1. In (a), binding is strongest at zero strain. This model donor, with values close to those in germanium, spreads its electron equally over four conduction-band valleys. A coupling $\Delta_1$ between each pair lowers the energy when the four amplitudes add in phase.

2. The two sides level off at different heights. Negative strain along [111] leaves one valley lowest, so the electron loses its partners. Positive strain leaves three lowest, and they still couple.

3. The dotted line meets the curve in (a) twice, at strains of opposite sign and very different size. An ionisation energy, measured by infrared absorption for instance, can't tell these two apart.

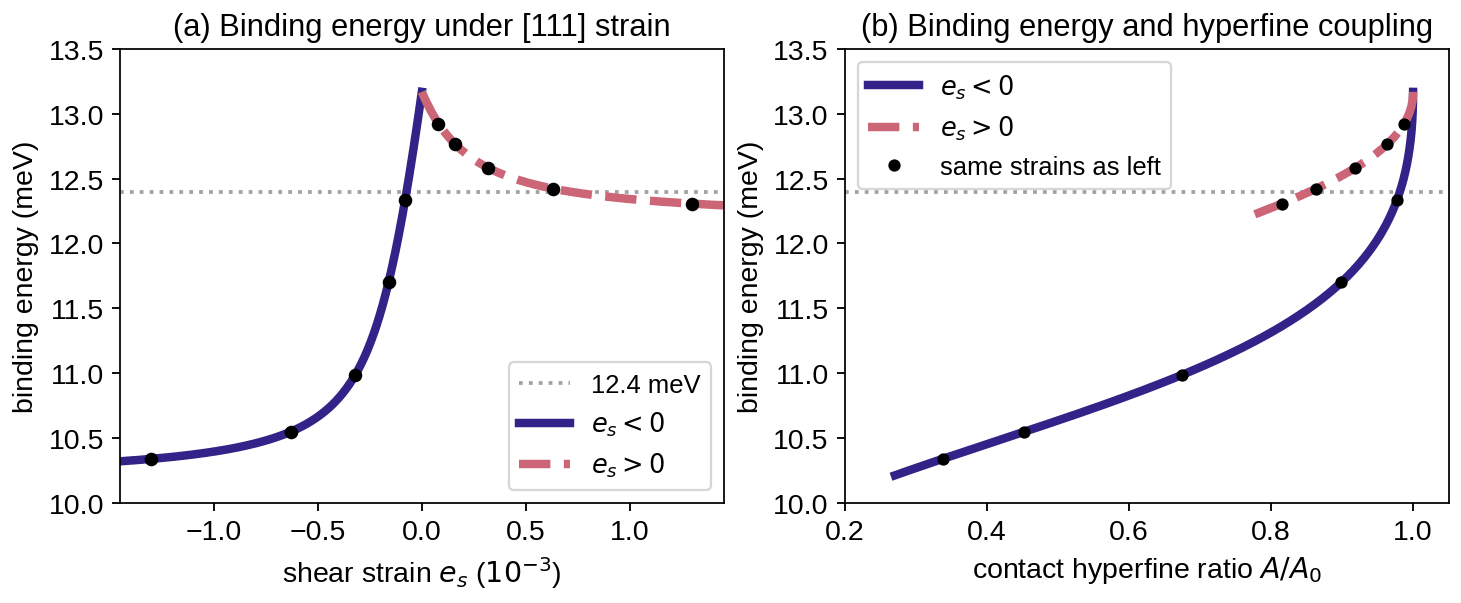

4. In (b), the same dotted line meets the two branches at values of $A/A_0$ more than a tenth apart. Spin resonance measures this ratio: the electron density at the nucleus relative to the unstrained donor. It settles the sign of the strain.

5. Both branches leave the top almost vertically. Equal amplitudes already give the largest possible sum at the nucleus, so a slight imbalance lowers $A$ only to second order, while the binding energy responds to first order.

6. Lay a ruler from the lower end of the blue curve to the top point. The free end of the salmon branch falls almost on it. With $n$ valleys shared equally, the coupling contributes $(n-1)\Delta_1$ to the binding and the density ratio is $n/4$, provided the envelope of the wave function keeps its shape, as assumed here. The ruler's slope is therefore $4\Delta_1$. Reading the ends gives $3.0/0.73 \approx 4.1$ meV, so $\Delta_1 \approx 1.0$ meV.

7. Between its ends, the blue curve sags below the ruler. There the electron still keeps part of its weight in the three raised valleys, and the vertical gap is roughly the strain energy it pays for doing so. Spin resonance gives the position along the ruler; the ionisation energy gives the drop beneath it.

Time and hardware: the run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
